# Growth of a microlayer-fed bubble on a silicon microheater

## Problem

A vapour bubble nucleates at the centre of a circular microheater in the surface of a thick silicon chip. The chip lies under a pool of a model liquid that stands in for methanol. As the bubble spreads, it leaves a thin liquid film, the microlayer, between its base and the wall. Heat conducted through this film evaporates it, and the vapour inflates the bubble.

The heater has radius $R_h$ = 0.3 mm. Its surface temperature $T_w$ exceeds the saturation temperature $T_{sat}$ of the pool by $\Delta T = T_w - T_{sat}$ = 15 K.

All entries in the following table are assumed, round parameters of the model and are held constant. The results that rest on them belong to the model liquid and are not data for methanol.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Liquid density | $\rho_l$ | 750 kg/m³ |
| Vapour density | $\rho_v$ | 1.2 kg/m³ |
| Latent heat of evaporation | $h_{fg}$ | 1100 kJ/kg |
| Liquid specific heat | $c_l$ | 2.8 kJ/(kg K) |
| Liquid thermal conductivity | $k_l$ | 0.2 W/(m K) |
| Liquid kinematic viscosity | $\nu_l$ | 0.4 mm²/s |
| Microlayer coefficient | $C$ | 0.8 |

The thermal conductivity of silicon is $k_s$ = 130 W/(m K), a compiled value (Ioffe Institute, temperature not stated), which is also taken as constant.

Time $t$ is counted from nucleation, and $r$ is the distance along the wall from the nucleation site. The model has six premises.

1. **Shape.** The bubble is a hemisphere of radius $R(t)$ and volume $2\pi R^3/3$, with $R(0)=0$.
2. **Deposition.** The bubble edge passes the radius $r$ at the time $t_g(r)$, so that $R(t_g)=r$. It leaves there a film of thickness $\delta_0(r)=C\sqrt{\nu_l t_g(r)}$, which then stays at rest.
3. **Temperatures.** The wall stays at $T_w$. The vapour and the free surface of the film stay at $T_{sat}$. The model thus contains no pressure rise from inertia or surface tension and no thermal resistance at the liquid–vapour interface.
4. **Conduction.** Heat crosses the film normal to the wall. The temperature profile in the film is linear from the moment of deposition.
5. **Vapour source.** All vapour comes from the microlayer. Nothing evaporates or condenses on the dome of the bubble.
6. **No depletion.** The film keeps its deposited thickness while it conducts heat.

**Tasks**

- (a) Derive the growth law $R(t)$.
- (b) Find the time at which the bubble reaches the heater edge, and the shape of the microlayer at that time.
- (c) Find the heat flow and heat flux into the bubble at that time, and the energy removed from the wall.
- (d) Drop premise 6 and find how thinning of the film changes the growth.
- (e) Bound the mean temperature drop that the heat flux of part (c) causes in the silicon.
- (f) Replace the linear profile of premise 4 by a film deposited at the uniform temperature $T_w$, and find the change in growth.

## Solution

### (a) The growth law

The growth follows from equating two expressions for the heat flow: the heat conducted through the film and the latent heat carried by the new vapour.

**Heat conducted.** Count the heat flux as positive from the wall to the bubble. Fourier's law with a linear profile gives

$$q(r)=\frac{k_l\,\Delta T}{\delta_0(r)}=\frac{k_l\,\Delta T}{C\sqrt{\nu_l\,t_g(r)}}. \tag{1}$$

The time in this expression is the deposition time $t_g(r)$, not the present time. Each ring of the film therefore draws a constant flux from the moment the edge has passed it. The total heat flow is the integral over the bubble base:

$$Q(t)=\int_0^{R(t)} q(r)\,2\pi r\,dr. \tag{2}$$

**Latent heat.** The bubble contains the vapour mass $\rho_v\,2\pi R^3/3$. By premise 5, each added kilogram takes the energy $h_{fg}$ from the heat flow $Q$. With a dot for the time derivative,

$$Q=\rho_v h_{fg}\,\frac{d}{dt}\left(\frac{2\pi}{3}R^3\right)=2\pi\rho_v h_{fg}\,R^2\dot R. \tag{3}$$

**The balance.** In Eq. (2), label each ring by its deposition time, so that $r=R(t_g)$ and $dr=\dot R(t_g)\,dt_g$. Equating the result to Eq. (3) gives

$$R^2\dot R=B\int_0^t\frac{R(t_g)\,\dot R(t_g)}{\sqrt{t_g}}\,dt_g,\qquad B=\frac{k_l\,\Delta T}{C\rho_v h_{fg}\sqrt{\nu_l}}. \tag{4}$$

The quotient $k_l\Delta T/(\rho_v h_{fg})$ has the unit (W/m)/(J/m³) = m²/s. Division by $\sqrt{\nu_l}$ leaves $B$ with the unit $\mathrm{m/s^{1/2}}$.

Seek a power law $R=A\,t^p$, with $p>1/4$ so that the integral converges at its lower limit. Equation (4) becomes

$$p\,A^3\,t^{3p-1}=\frac{p\,B\,A^2}{2p-\tfrac12}\;t^{2p-1/2}.$$

The two sides agree at all times if the exponents are equal, $3p-1=2p-\tfrac12$, which gives $p=1/2$. The denominator on the right is then $1/2$, and the prefactors agree for $A=2B$. Call this value $A_0$:

$$R=A_0\sqrt t,\qquad A_0=\frac{2\,k_l\,\Delta T}{C\rho_v h_{fg}\sqrt{\nu_l}}. \tag{5}$$

**Dimensionless form.** Define the thermal diffusivity of the liquid, the Prandtl number and the Jakob number by

$$\alpha_l=\frac{k_l}{\rho_l c_l},\qquad \mathrm{Pr}=\frac{\nu_l}{\alpha_l},\qquad \mathrm{Ja}=\frac{\rho_l c_l\,\Delta T}{\rho_v h_{fg}}.$$

In this convention the Jakob number includes the density ratio. Since $k_l\Delta T/(\rho_v h_{fg})=\mathrm{Ja}\,\alpha_l$ and $\alpha_l/\sqrt{\nu_l}=\mathrm{Pr}^{-1/2}\sqrt{\alpha_l}$, Eq. (5) takes the form of Cooper's growth law:

$$\boxed{R(t)=\frac{2}{C}\,\mathrm{Ja}\,\mathrm{Pr}^{-1/2}\sqrt{\alpha_l t}} \tag{6}$$

For $C$ = 0.8 the prefactor $2/C$ is 2.5.

Equation (5) shows that the specific heat cancels from the combination in Eq. (6). The viscosity enters through the film thickness: a more viscous liquid leaves a thicker film, which conducts less heat and gives slower growth.

### (b) Growth time and film shape

The heat capacity of the liquid per unit volume is $\rho_l c_l$ = 2.10 MJ/(m³ K). The latent heat per unit volume of vapour is $\rho_v h_{fg}$ = 1.32 MJ/m³. The three quantities in Eq. (6) are then

$$\alpha_l=\frac{0.2\ \mathrm{W/(m\,K)}}{2.10\ \mathrm{MJ/(m^3\,K)}}=0.0952\ \mathrm{mm^2/s},$$

$$\mathrm{Pr}=\frac{0.4\ \mathrm{mm^2/s}}{0.0952\ \mathrm{mm^2/s}}=4.20,$$

$$\mathrm{Ja}=\frac{2.10\ \mathrm{MJ/(m^3\,K)}\times 15\ \mathrm{K}}{1.32\ \mathrm{MJ/m^3}}=23.9.$$

Squaring Eq. (6) gives $R^2=A_0^2\,t$, where $A_0^2$ has the unit of a diffusivity:

$$A_0^2=\frac{4\,\mathrm{Ja}^2\alpha_l}{C^2\,\mathrm{Pr}}=\frac{4\times(23.9)^2\times 0.0952\ \mathrm{mm^2/s}}{(0.8)^2\times 4.20}=80.7\ \mathrm{mm^2/s}.$$

The bubble reaches the heater edge at

$$t_h=\frac{R_h^2}{A_0^2}=\frac{(0.3\ \mathrm{mm})^2}{80.7\ \mathrm{mm^2/s}}=1.12\ \mathrm{ms}.$$

Its edge then moves at $\dot R=R_h/(2t_h)$ = 0.135 m/s.

The film shape follows from $t_g=r^2/A_0^2$. Inserted in premise 2, this gives a thickness proportional to the radius:

$$\delta_0(r)=s\,r,\qquad s=\frac{C\sqrt{\nu_l}}{A_0}=\frac{C^2\,\mathrm{Pr}}{2\,\mathrm{Ja}}. \tag{7}$$

The microlayer is a wedge of slope $s$ = 0.0563. At the heater edge its thickness is $\delta_0(R_h)$ = 16.9 µm.

The volume of the wedge is $\int_0^R s\,r\,2\pi r\,dr=s\,(2\pi R^3/3)$. The slope is therefore also the ratio of the film volume to the bubble volume. The thin film of the problem statement corresponds to $s\ll1$, that is, to $\mathrm{Ja}\gg C^2\mathrm{Pr}/2$.

### (c) Heat flow, heat flux and energy

With Eq. (7), the local flux is $q=k_l\Delta T/(s\,r)$. It diverges toward the centre, but the product $2\pi r\,q$ is constant, so rings of equal width carry equal heat and the total is finite:

$$Q=\frac{2\pi k_l\,\Delta T}{s}\,R=\pi\rho_v h_{fg}\,A_0^2\,R. \tag{8}$$

The first form comes from Eq. (2), and the second from Eq. (3) with $R\dot R=A_0^2/2$. At the heater edge,

$$Q=\pi\times 1.32\ \mathrm{MJ/m^3}\times 80.7\ \mathrm{mm^2/s}\times 0.3\ \mathrm{mm}=100\ \mathrm{mW}.$$

The flux averaged over the bubble base is twice the flux at its rim:

$$\bar q=\frac{Q}{\pi R^2}=\frac{2k_l\,\Delta T}{\delta_0(R)}.$$

At $t_h$ the rim flux is 17.8 W/cm² and the mean flux is 35.5 W/cm². The table follows the bubble to that time.

| $t$ (ms) | $R$ (µm) | $\delta_0(R)$ (µm) | $Q$ (mW) | $\bar q$ (W/cm²) |
|---|---|---|---|---|
| 0.1 | 89.8 | 5.06 | 30.1 | 119 |
| 0.5 | 201 | 11.3 | 67.2 | 53.0 |
| 1.12 | 300 | 16.9 | 100 | 35.5 |

The heat flow rises as $t^{1/2}$ while the mean flux falls as $t^{-1/2}$, because the base area grows in proportion to $t$.

The energy removed from the wall up to $t_h$ is the latent heat of the vapour in the bubble:

$$E=\rho_v h_{fg}\,\frac{2\pi}{3}R_h^3=1.32\ \mathrm{MJ/m^3}\times 0.0565\ \mathrm{mm^3}=74.6\ \mu\mathrm{J}.$$

Averaged over the whole heater area and the growth time, this is a flux $E/(\pi R_h^2t_h)$ = 23.7 W/cm², two thirds of the final value of $\bar q$.

By Eq. (5), $A_0$ is proportional to $\Delta T/C$. Doubling the superheat, or halving $C$, therefore divides $t_h$ by 4 and multiplies the heat flow at a given radius by 4. It leaves $E$ unchanged.

### (d) Thinning of the film

**A general balance.** Parts (d) and (f) both change the local flux by a factor that depends on position through $x=r/R$ alone. For a bubble with $R=A\sqrt t$ and any coefficient $A$, the deposition time is $t_g=x^2t$, and the deposited thickness is $\delta_0=C\sqrt{\nu_l t}\;x$. Write the flux as $q=f(x)\,k_l\Delta T/\delta_0$. Equations (2) and (3) then give

$$\frac{2\pi k_l\,\Delta T\,A^2\sqrt t}{C\sqrt{\nu_l}}\int_0^1 f(x)\,dx=\pi\rho_v h_{fg}\,A^3\sqrt t.$$

The time cancels, so the square-root law remains a solution, with

$$A=A_0\int_0^1 f(x)\,dx. \tag{9}$$

The case $f=1$ returns Cooper's law.

**The thinning film.** Keep the linear profile, but let evaporation consume the liquid. The local energy balance is

$$\rho_l h_{fg}\,\frac{\partial\delta}{\partial t}=-\frac{k_l\,\Delta T}{\delta}.$$

Multiply by $2\delta$ and integrate from $t_g$, when $\delta=\delta_0$:

$$\delta^2=\delta_0^2-\frac{2k_l\,\Delta T}{\rho_l h_{fg}}\,(t-t_g)=C^2\nu_l t\,\left[(1+\varepsilon)x^2-\varepsilon\right]. \tag{10}$$

The depletion parameter introduced here is

$$\varepsilon=\frac{2k_l\,\Delta T}{C^2\nu_l\,\rho_l h_{fg}}=\frac{\rho_v}{\rho_l\,s}, \tag{11}$$

where $s$ is the slope given by Eq. (7).

The thickness vanishes at $x_d=\sqrt{\varepsilon/(1+\varepsilon)}$. Inside this radius the wall is dry, and we take the dry patch to pass no heat to the bubble. Outside it, $f=\delta_0/\delta$, and Eq. (9) gives

$$\frac{A}{A_0}=\int_{x_d}^1\frac{x\,dx}{\sqrt{(1+\varepsilon)x^2-\varepsilon}}=\left[\frac{\sqrt{(1+\varepsilon)x^2-\varepsilon}}{1+\varepsilon}\right]_{x_d}^1=\frac{1}{1+\varepsilon}. \tag{12}$$

The thinner film conducts better, but the loss of the dry centre outweighs this gain. Cooper's law is the limit $\varepsilon\to0$ of Eq. (12), so premise 6 corresponds to $\varepsilon\ll1$.

For the model liquid,

$$\varepsilon=\frac{1.2\ \mathrm{kg/m^3}}{750\ \mathrm{kg/m^3}\times 0.0563}=0.0284.$$

The radius at a given time is smaller than Cooper's value by 2.76 %. The bubble reaches the heater edge at $(1+\varepsilon)^2t_h$ = 1.18 ms, and the dry patch then has the radius $x_dR_h$ = 49.9 µm.

### (e) Cooling of the silicon

Treat the chip as a half-space of silicon, with heat sources that would hold the heater surface at $T_w$ if no bubble were present. Heat conduction is linear, so the bubble adds a temperature drop $\theta$ produced by the surface sink $q(r)$ of part (c).

A point sink of constant power $P$ on the surface of a half-space, switched on a time $\tau$ ago, lowers the temperature at the distance $d$ by

$$\frac{P}{2\pi k_s d}\,\operatorname{erfc}\!\left(\frac{d}{2\sqrt{\alpha_s\tau}}\right)\le\frac{P}{2\pi k_s d}.$$

Here $\alpha_s$ is the thermal diffusivity of the solid, which drops out of the bound. By Eq. (1), each element of the bubble base is such a sink from its deposition time onward, so the bound applies element by element.

To average over the base, take a sink at the radius $r'$ and use polar coordinates $(d,\varphi)$ centred on it, with $\varphi=0$ pointing away from the bubble centre. The area element is $d$ times the product of the increments of $d$ and $\varphi$. The integral of $1/d$ over the base is therefore the integral over $\varphi$ of the distance from the sink to the rim:

$$\int_0^{2\pi}\left(\sqrt{R^2-r'^2\sin^2\varphi}-r'\cos\varphi\right)d\varphi\le2\pi R.$$

The inequality holds because the cosine integrates to zero and the square root does not exceed $R$. Dividing by the base area $\pi R^2$ shows that a sink of power $P$ adds at most $P/(\pi k_sR)$ to the mean drop $\bar\theta$. The powers of all sinks add up to $Q$, and Eq. (8) gives

$$\bar\theta\le\frac{Q}{\pi k_sR}=\frac{2k_l}{s\,k_s}\,\Delta T. \tag{13}$$

This bound does not depend on time, since $Q$ is proportional to $R$. With the data,

$$\bar\theta\le\frac{100\ \mathrm{mW}}{\pi\times 130\ \mathrm{W/(m\,K)}\times 0.3\ \mathrm{mm}}=0.819\ \mathrm{K}.$$

The flux of the isothermal solution thus lowers the wall temperature, averaged over the bubble base, by at most 5.5 % of the superheat. A sufficient condition for a small mean drop is $2k_l/k_s\ll s$.

### (f) A film deposited at the wall temperature

Restore premise 6, and let the film start at the uniform temperature $T_w$. Its free surface drops to $T_{sat}$ at the time $t_g$. Let $y$ be the height above the wall and $\tau=t-t_g$ the age of the film.

The initial excess over the linear profile is $\Delta T\,y/\delta_0$. Expanding it in a sine series and letting each mode decay according to the heat equation gives

$$\frac{T-T_{sat}}{\Delta T}=1-\frac{y}{\delta_0}+\frac{2}{\pi}\sum_{n=1}^\infty\frac{(-1)^{n+1}}{n}\sin\frac{n\pi y}{\delta_0}\;e^{-n^2\pi^2\alpha_l\tau/\delta_0^2}.$$

The flux that feeds evaporation is $-k_l\,\partial T/\partial y$ at $y=\delta_0$. With $\tau=(1-x^2)\,t$ and $\delta_0^2=C^2\nu_l t\,x^2$, the flux factor is

$$f(x)=1+2\sum_{n=1}^\infty\exp\!\left[-n^2b\left(\frac{1}{x^2}-1\right)\right],\qquad b=\frac{\pi^2}{C^2\,\mathrm{Pr}}.$$

It depends on position and time through $x$ alone, so Eq. (9) applies. The substitution $u=1/x$ and one integration by parts give

$$g(a)=\int_0^1e^{-a(1/x^2-1)}\,dx=1-\sqrt{\pi a}\;e^{a}\operatorname{erfc}\sqrt a.$$

The growth coefficient is therefore

$$\frac{A}{A_0}=F=1+2\sum_{n=1}^\infty g(n^2b). \tag{14}$$

Every term is positive: the film gives up stored heat to its free surface, and the bubble grows faster than with the linear profile.

For the model liquid $b$ = 3.67. Summing ten terms directly and the remainder with the large-argument expansion $g(a)\approx1/(2a)-3/(4a^2)$ gives $F$ = 1.37. The bubble then reaches the heater edge at $t_h/F^2$ = 0.594 ms.

The factor $F$ depends on $C^2\mathrm{Pr}$ and not on the superheat. Lowering the superheat reduces the depletion parameter in proportion, but it leaves the influence of the initial film temperature unchanged.

## Results

| Model of the film | $A/A_0$ | Time to reach the heater edge (ms) |
|---|---|---|
| Linear profile, fixed thickness (Cooper's law) | 1 | 1.12 |
| Linear profile, thinning film | 0.972 | 1.18 |
| Deposited at $T_w$, fixed thickness | 1.37 | 0.594 |

Under premises 1 to 6, the model bubble covers the heater in 1.12 ms. It then draws 100 mW and has removed 74.6 µJ from the wall. By Eqs. (7), (11) and (13), the film is thin, its depletion is small and the mean cooling of the wall is small when the slope $s$ lies well below 1 and well above both $\rho_v/\rho_l$ and $2k_l/k_s$. Here $s$ = 0.0563, while $\rho_v/\rho_l$ = 0.0016 and $2k_l/k_s$ = 0.0031. Of the two changes to the film model, the initial temperature profile alters the growth more than the thinning does.

The bubble on a film deposited at $T_w$ runs well ahead of Cooper's law, while the bubble on a thinning film lags only slightly behind it. The curves show $R=A\sqrt t$ for the three film models, for the model liquid at $\Delta T$ = 15 K and $C$ = 0.8. They meet the heater edge at 0.594 ms (film deposited at $T_w$), 1.12 ms (Cooper's law) and 1.18 ms (thinning film), and their continuation above that line would apply only to a larger heater.

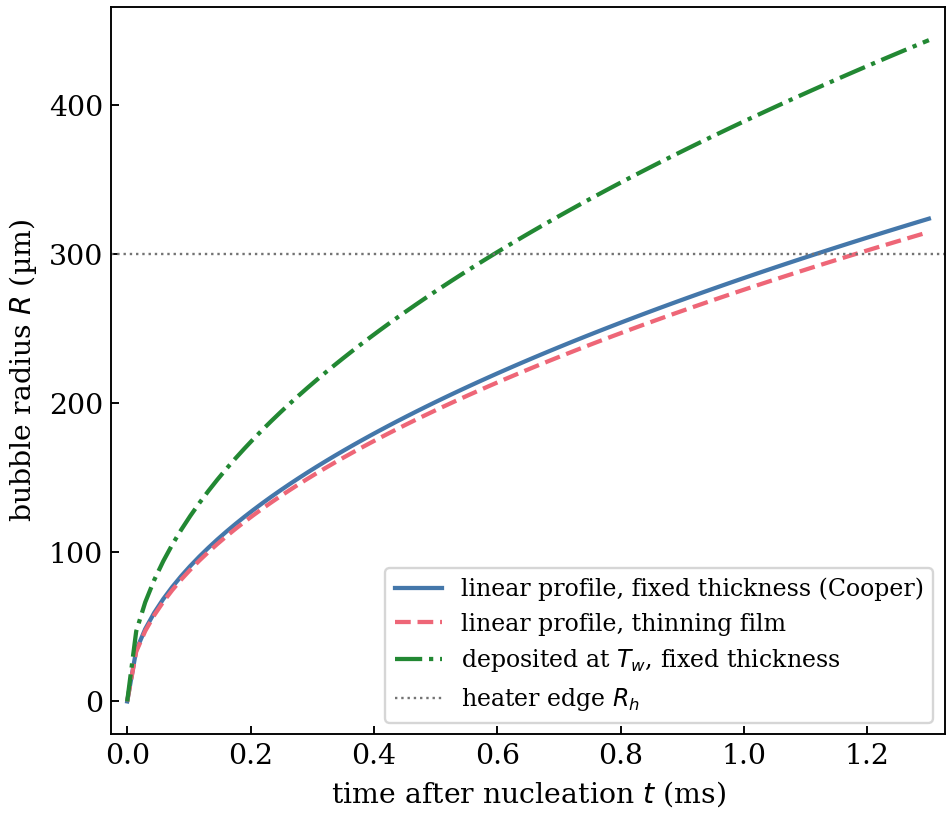

